\paragraph{1. On ``consider the Dirac--Coulomb operator''.}
The premises are a fixed point charge $Ze$, one electron, and $\nu=Z\alpha$. With $\psi=(\varphi,\chi)$, where $\varphi$ is the large and $\chi$ the small two-spinor,
\begin{equation}
H=\begin{pmatrix} mc^2+V & c\,\sigma\cdot p\\ c\,\sigma\cdot p & -mc^2+V\end{pmatrix},\qquad V=-\frac{\nu\hbar c}{r},\qquad p=-i\hbar\nabla .
\end{equation}
From here on lengths are in units of $\hbar/(mc)$ and energies in units of $mc^2$, so $V=-\nu/r$. Write $D=-i\sigma\cdot\nabla$, $\gamma=\sqrt{1-\nu^2}$, and $\|\cdot\|$ for the $L^2$ norm.

For statements about the spectrum assume $0<\nu<1/2$. Hardy's inequality $\int|\psi|^2/r^2\le4\int|\nabla\psi|^2$ gives $V$ the relative bound $2\nu<1$ with respect to the free operator. By the Kato--Rellich theorem $H$ is self-adjoint on $H^1(\mathbb R^3;\mathbb C^4)$, with core $C_c^\infty$. The claim is that the eigenvalues of $H$ in $(-1,1)$, in increasing order and with multiplicity, are
\begin{equation}\label{talman}
\lambda_k=\inf_{\dim W=k}\ \sup_{\varphi\in W,\ \chi\in H^1,\ \psi\neq0}\frac{\langle\psi,H\psi\rangle}{\|\psi\|^2},
\end{equation}
where $W$ runs over subspaces of $H^1(\mathbb R^3;\mathbb C^2)$.

\paragraph{2. On ``eliminate the small component''.}
Let $\lambda>-1$ and $w_\lambda=(1+\lambda+\nu/r)^{-1}>0$. Pointwise,
\begin{equation}\label{square}
2\,\mathrm{Re}\,\chi^\dagger D\varphi-\frac{|\chi|^2}{w_\lambda}
=w_\lambda|D\varphi|^2-\frac{|\chi-w_\lambda D\varphi|^2}{w_\lambda}.
\end{equation}
The left side, plus $(1-\lambda-\nu/r)|\varphi|^2$, is the density of $\langle\psi,(H-\lambda)\psi\rangle$. Since $H^1$ is dense in $L^2(w_\lambda^{-1}dx)$, the last square can be made arbitrarily small, and
\begin{equation}\label{J}
\sup_\chi\langle\psi,(H-\lambda)\psi\rangle=J_\lambda(\varphi)
:=\int\Big[w_\lambda|\sigma\cdot\nabla\varphi|^2+\Big(1-\lambda-\frac{\nu}{r}\Big)|\varphi|^2\Big]dx .
\end{equation}
A Rayleigh quotient is at most $\lambda$ exactly when $\langle\psi,(H-\lambda)\psi\rangle\le0$. Therefore
\begin{equation}\label{equiv}
\sup_{\varphi\in W,\,\chi}\frac{\langle\psi,H\psi\rangle}{\|\psi\|^2}\le\lambda
\iff J_\lambda\le0\ \text{on}\ W .
\end{equation}
For $\varphi\ne0$, $J_\lambda(\varphi)$ is continuous and strictly decreasing in $\lambda$ and tends to $-\infty$ as $\lambda\to\infty$. If it is nonnegative somewhere, it has one root $\Lambda(\varphi)$ from there on, and by \eqref{equiv} this root is the supremum over $\chi$. In ordinary units the root condition is
\begin{equation}
\int\Big[\frac{c^2\hbar^2|\sigma\cdot\nabla\varphi|^2}{\lambda+mc^2-V}+(mc^2+V-\lambda)|\varphi|^2\Big]dx=0 .
\end{equation}
A point where $J_\lambda\ge0$ has still to be found; comments 3 and 4 supply it.

\paragraph{3. On ``separate the angles''.}
Take $\varphi\in C_c^\infty(\mathbb R^3;\mathbb C^2)$ and expand it in spinor harmonics with $(\sigma\cdot L+1)\Omega_{\kappa m}=-\kappa\,\Omega_{\kappa m}$, $\kappa=\pm1,\pm2,\dots$, where $L=-i\,r\times\nabla$. The Pauli product rule gives
\begin{equation}
\sigma\cdot\nabla=\sigma\cdot\hat r\Big(\partial_r-\frac{\sigma\cdot L}{r}\Big).
\end{equation}
On a component $r^{-1}u(r)\,\Omega_{\kappa m}$ the bracket yields $r^{-1}(u'+\kappa u/r)\,\Omega_{\kappa m}$. The matrix $\sigma\cdot\hat r$ is unitary at each point, and the weights are radial, so the components stay orthogonal:
\begin{equation}\label{radial}
J_\lambda(\varphi)=\sum_{\kappa,m}\int_0^\infty\Big[w_\lambda\Big|u'+\frac{\kappa u}{r}\Big|^2+\Big(1-\lambda-\frac{\nu}{r}\Big)|u|^2\Big]dr .
\end{equation}
For a real, bounded, smooth function $q(r)$ and $a=u'+\kappa u/r$, the inequality $w_\lambda|a-qu/w_\lambda|^2\ge0$ reads
\begin{equation}
w_\lambda|a|^2\ge2q\,\mathrm{Re}(\bar u a)-\frac{q^2|u|^2}{w_\lambda}.
\end{equation}
Here $2q\,\mathrm{Re}(\bar u u')=(q|u|^2)'-q'|u|^2$. The boundary term vanishes because $u(0)=0$ and $u$ has bounded support. Put $q=\mathrm{sgn}(\kappa)\,h$ with $h>0$. Each integral in \eqref{radial} is then at least
\begin{equation}\label{master}
\int_0^\infty\Big[-\mathrm{sgn}(\kappa)h'+\frac{2|\kappa|h}{r}-h^2\Big(1+\lambda+\frac{\nu}{r}\Big)+1-\lambda-\frac{\nu}{r}\Big]|u|^2dr .
\end{equation}

\paragraph{4. On ``this is the Hardy--Dirac inequality''.}
Let $0<\nu\le1$, $\lambda=\gamma$ and $h=\nu/(1+\gamma)$, a constant. From $\nu^2=(1-\gamma)(1+\gamma)$ follow $h^2(1+\gamma)=1-\gamma$ and $1+h^2=2/(1+\gamma)$. The constant terms in \eqref{master} cancel, and the bracket becomes
\begin{equation}
\frac{2\nu(|\kappa|-1)}{(1+\gamma)\,r}\ge0 .
\end{equation}
Hence $J_\gamma(\varphi)\ge0$, that is,
\begin{equation}\label{hd}
\int\Big[\frac{|\sigma\cdot\nabla\varphi|^2}{1+\gamma+\nu/r}+(1-\gamma)|\varphi|^2\Big]dx\ \ge\ \nu\int\frac{|\varphi|^2}{r}\,dx .
\end{equation}
Hardy's inequality and Cauchy--Schwarz give $\int|\varphi|^2/r\le2\|\varphi\|\,\|\nabla\varphi\|$, so both sides are continuous in the $H^1$ norm and \eqref{hd} extends to $H^1(\mathbb R^3;\mathbb C^2)$. At $\nu=1$, where $\gamma=0$, it is
\begin{equation}
\int\Big[\frac{|\sigma\cdot\nabla\varphi|^2}{1+1/r}+|\varphi|^2\Big]dx\ \ge\ \int\frac{|\varphi|^2}{r}\,dx .
\end{equation}
This proof uses no spectral theory.

For $\nu<1/2$ equality occurs at $\varphi_0=r^{\gamma-1}e^{-\nu r}s$ with a constant spinor $s$. Here $\kappa=-1$ and $u_0=r^\gamma e^{-\nu r}$, so
\begin{equation}
u_0'-\frac{u_0}{r}=-\Big(\nu+\frac{1-\gamma}{r}\Big)u_0=-h\Big(1+\gamma+\frac{\nu}{r}\Big)u_0 ,
\end{equation}
which makes the discarded square zero. The boundary term vanishes, and $\varphi_0\in H^1$ because $\gamma>1/2$. Thus every $\varphi\neq0$ in $H^1$ has a root $\Lambda(\varphi)\ge\gamma$, and $\Lambda(\varphi_0)=\gamma$. The case $k=1$ of \eqref{talman} therefore has right side
\begin{equation}\label{first}
\min_\varphi\Lambda(\varphi)=\gamma=\sqrt{1-\nu^2}.
\end{equation}

\paragraph{5. On ``the form defines an operator''.}
To identify the minimax values with eigenvalues, return to $0<\nu<1/2$ and $-1<\lambda<1$. The choice $h=1$ in \eqref{master} gives
\begin{equation}\label{coulomb}
J_\lambda(\varphi)\ge-2\lambda\|\varphi\|^2+2(1-\nu)\int\frac{|\varphi|^2}{r}\,dx .
\end{equation}
Let $T_\lambda(\varphi)=\int w_\lambda|\sigma\cdot\nabla\varphi|^2dx$. Solving \eqref{J} for $T_\lambda$ and bounding the Coulomb integral by \eqref{coulomb},
\begin{equation}\label{T}
T_\lambda\le A_0J_\lambda+B_0\|\varphi\|^2,\qquad A_0=\frac{2-\nu}{2(1-\nu)},\quad B_0=\frac{\nu}{1-\nu}.
\end{equation}
Conversely $J_\lambda\le T_\lambda+2\|\varphi\|^2$. So $J_\lambda$, after adding a multiple of $\|\varphi\|^2$, is equivalent to $\|\varphi\|^2+T_\lambda$.

This norm is closable on $H^1$. Suppose $\varphi_n\to0$ in $L^2$ and $g_n=\sqrt{w_\lambda}\,\sigma\cdot\nabla\varphi_n\to g$ in $L^2$. Since $w_\lambda^{-1/2}$ is locally square integrable, $\sigma\cdot\nabla\varphi_n\to w_\lambda^{-1/2}g$ in $L^1_{\rm loc}$. The distributional limit is $0$, so $g=0$. Let $\mathcal F$ be the completion; it does not depend on $\lambda$, because ratios of the weights $w_\lambda$ are bounded above and below. On $\mathcal F$ the form $J_\lambda$ is closed and bounded below, and it defines a self-adjoint operator $B_\lambda$.

\paragraph{6. On ``its low spectrum is discrete''.}
Take $h=1/(1+r)$. The bracket in \eqref{master} is at least $1-\lambda-U(r)$, with
\begin{equation}
U=|h'|+(1+\lambda)h^2+\frac{\nu(1+h^2)-2h}{r}.
\end{equation}
As $r\to0$ the last numerator tends to $-2(1-\nu)<0$, so $U\to-\infty$; as $r\to\infty$, $U\to0$. Its positive part $U_+$ is thus bounded, zero near the origin, and vanishing at infinity, and by density
\begin{equation}
J_\lambda(\varphi)\ge(1-\lambda)\|\varphi\|^2-\int U_+|\varphi|^2dx\qquad(\varphi\in\mathcal F).
\end{equation}
Let $\varphi_n$ be a normalised Weyl sequence for a point $\mu$ of the essential spectrum of $B_\lambda$: $\varphi_n$ tends weakly to $0$ and $J_\lambda(\varphi_n)\to\mu$. By \eqref{T} it is bounded in $\mathcal F$. For a smooth cutoff $\theta$ supported away from $0$ and infinity, $\|\nabla(\theta\varphi_n)\|=\|\sigma\cdot\nabla(\theta\varphi_n)\|$ is bounded, and Rellich's theorem gives $\theta\varphi_n\to0$ in $L^2$. Hence $\int U_+|\varphi_n|^2\to0$ and $\mu\ge1-\lambda>0$.

\paragraph{7. On ``a zero mode is a Dirac eigenfunction''.}
Let $B_\lambda\varphi=0$ and set $\chi=w_\lambda D\varphi$, which is in $L^2$ because $w_\lambda$ is bounded and $T_\lambda(\varphi)<\infty$. Then, for each $\eta\in C_c^\infty(\mathbb R^3;\mathbb C^2)$,
\begin{equation}
D\varphi=\Big(1+\lambda+\frac{\nu}{r}\Big)\chi,\qquad
\int\Big[(D\eta)^\dagger\chi+\Big(1-\lambda-\frac{\nu}{r}\Big)\eta^\dagger\varphi\Big]dx=0 .
\end{equation}
These are the two rows of $(H-\lambda)\psi=0$ in weak form. As $C_c^\infty$ is a core of the self-adjoint $H$, $\psi$ lies in its domain and is an eigenfunction. Conversely, the lower row of an eigenvalue equation forces $\chi=w_\lambda D\varphi$, and the upper row, tested with $H^1$ functions, gives $B_\lambda\varphi=0$. Hence
\begin{equation}\label{kernel}
\dim\ker B_\lambda=\dim\ker(H-\lambda).
\end{equation}

\paragraph{8. On ``and similarly for the higher levels''.}
Define
\begin{equation}
\ell_k(\lambda)=\inf_{\dim W=k}\ \sup_{0\ne\varphi\in W}\frac{J_\lambda(\varphi)}{\|\varphi\|^2},
\end{equation}
with $W\subset H^1$; since $H^1$ is dense in $\mathcal F$, this equals the infimum over $W\subset\mathcal F$. For $\lambda<\lambda'$ the identity $w_\lambda-w_{\lambda'}=(\lambda'-\lambda)w_\lambda w_{\lambda'}$ gives
\begin{equation}
J_\lambda-J_{\lambda'}=(\lambda'-\lambda)\Big[\|\varphi\|^2+\int w_\lambda w_{\lambda'}|\sigma\cdot\nabla\varphi|^2dx\Big].
\end{equation}
The right side is at least $(\lambda'-\lambda)\|\varphi\|^2$, so $\ell_k$ is strictly decreasing. With $w_\lambda\le1/(1+\lambda)$ and \eqref{T},
\begin{equation}
\ell_k(\lambda)\le\ell_k(\lambda')+(\lambda'-\lambda)\Big[1+\frac{A_0\ell_k(\lambda')+B_0}{1+\lambda}\Big],
\end{equation}
so $\ell_k$ is continuous.

It has a zero. By \eqref{hd}, $\ell_k(\gamma)\ge0$. For a negative value, fix a $k$-dimensional $W_0\subset C_c^\infty$ and dilate: $\varphi_R(x)=\varphi(x/R)$. As $w_1\le1/2$,
\begin{equation}
J_1(\varphi_R)\le R^3\Big[\frac{1}{2R^2}\|\nabla\varphi\|^2-\frac{\nu}{R}\int\frac{|\varphi|^2}{r}dx\Big].
\end{equation}
On the compact unit sphere of $W_0$ this is negative for some common large $R$, and by continuity $J_\lambda$ stays negative on the dilated space for some $\lambda<1$. So $\ell_k$ has one zero $z_k\in[\gamma,1)$.

By \eqref{equiv}, the right side of \eqref{talman} is the infimum of those $\lambda$ for which some $W$ has $J_\lambda\le0$. Such a $W$ exists if $\ell_k(\lambda)<0$, and its existence implies $\ell_k(\lambda)\le0$. The infimum is therefore $z_k$. By comment 6 and the minimax theorem for operators bounded below, the number of indices $k$ with $\ell_k(\lambda)=0$ is $\dim\ker B_\lambda$, which by \eqref{kernel} is the multiplicity of $\lambda$ as an eigenvalue of $H$. The list $z_1\le z_2\le\dots$ is thus the full list of eigenvalues in $(-1,1)$, and \eqref{talman} is proved.

\paragraph{9. On ``insert a trial function''.}
Take the Slater function $\varphi=e^{-\zeta r}s$, $\zeta>0$, which lies in $H^1$. With $x=2\zeta r$ and $b=2\zeta\nu/(1+\lambda)$,
\begin{equation}\label{slater}
\frac{J_\lambda(\varphi)}{\|\varphi\|^2}=\frac{\zeta^2S(b)}{1+\lambda}+1-\lambda-\nu\zeta,\qquad
S(b)=\frac12\int_0^\infty\frac{x^3e^{-x}}{x+b}\,dx .
\end{equation}
Division gives $x^3/(x+b)=x^2-bx+b^2-b^3/(x+b)$, hence
\begin{equation}
S(b)=1-\frac b2+\frac{b^2}{2}-\frac{b^3e^b}{2}\int_b^\infty\frac{e^{-t}}{t}\,dt .
\end{equation}
Use $b$ as the parameter in place of $\zeta=b(1+\lambda)/(2\nu)$. The root condition becomes linear in $\lambda$:
\begin{equation}\label{explicit}
(1+\lambda)A(b)+1-\lambda=0,\quad A(b)=\frac{b^2S(b)}{4\nu^2}-\frac b2,\quad
\lambda=\frac{1+A}{1-A}=-1+\frac{2}{1-A}.
\end{equation}
Each $\zeta$ corresponds to one $b$ with $A(b)<1$, and conversely. On that range $\lambda$ increases with $A$, so the best $\zeta$ minimises $A$. Since $b^2/(x+b)=b-x+x^2/(x+b)$ is convex in $b$, so is $A$. Its slope at $b=0$ is $-1/2$, and $A/b\to3/(4\nu^2)-1/2>0$ as $b\to\infty$. The minimiser is the one solution of $A'(b)=0$.

\paragraph{10. On ``for example, Sn$^{49+}$''.}
For the one-electron tin ion, $Z=50$ and $\nu=0.36487$, which satisfies $\nu<1/2$. Solving $A'(b)=0$ gives $b=0.1471$ and $\zeta=1.067\,\nu$. The table compares this with the choice $\zeta=\nu$, for which $b=\nu^2(1-A(b))$, and with the eigenvalue \eqref{first}.

\begin{center}
\begin{tabular}{lcc}
large component & $\lambda/(mc^2)$ & $(mc^2-\lambda)$ in keV\\ \hline
$e^{-\zeta r}s$, $\zeta=\nu$ & 0.931540 & 34.983\\
$e^{-\zeta r}s$, best $\zeta$ & 0.931293 & 35.109\\
$r^{\gamma-1}e^{-\nu r}s$ & 0.931059 & 35.229
\end{tabular}
\end{center}

Both Slater values lie above the eigenvalue, the better one by 119 eV. The supremum over $\chi$ is what secures this order: with the best $\zeta$ but $\chi=0$, the Rayleigh quotient is $1-\nu\zeta=0.8580$ in units of $mc^2$, which is below $\lambda_1=0.9311$.

Inserting the trial function $e^{-\zeta r}s$ and solving the root condition \eqref{explicit} gives $\lambda$ as a function of $\zeta$, plotted here against $\zeta/\nu$ for $Z=50$. The curve stays above the eigenvalue $\lambda_1$ and comes closest to it at $\zeta=1.067\,\nu$; the points mark the two Slater rows of the table.

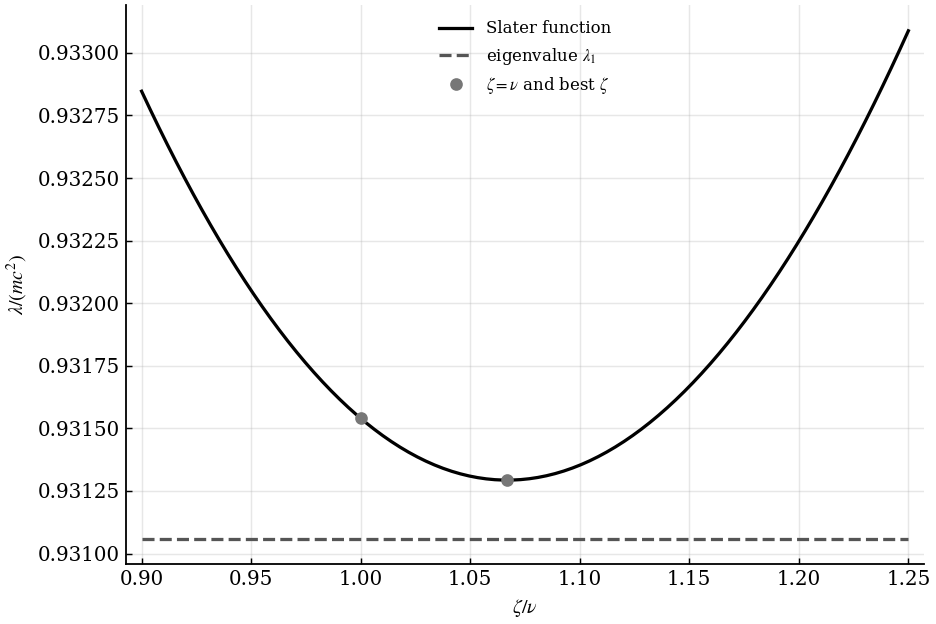

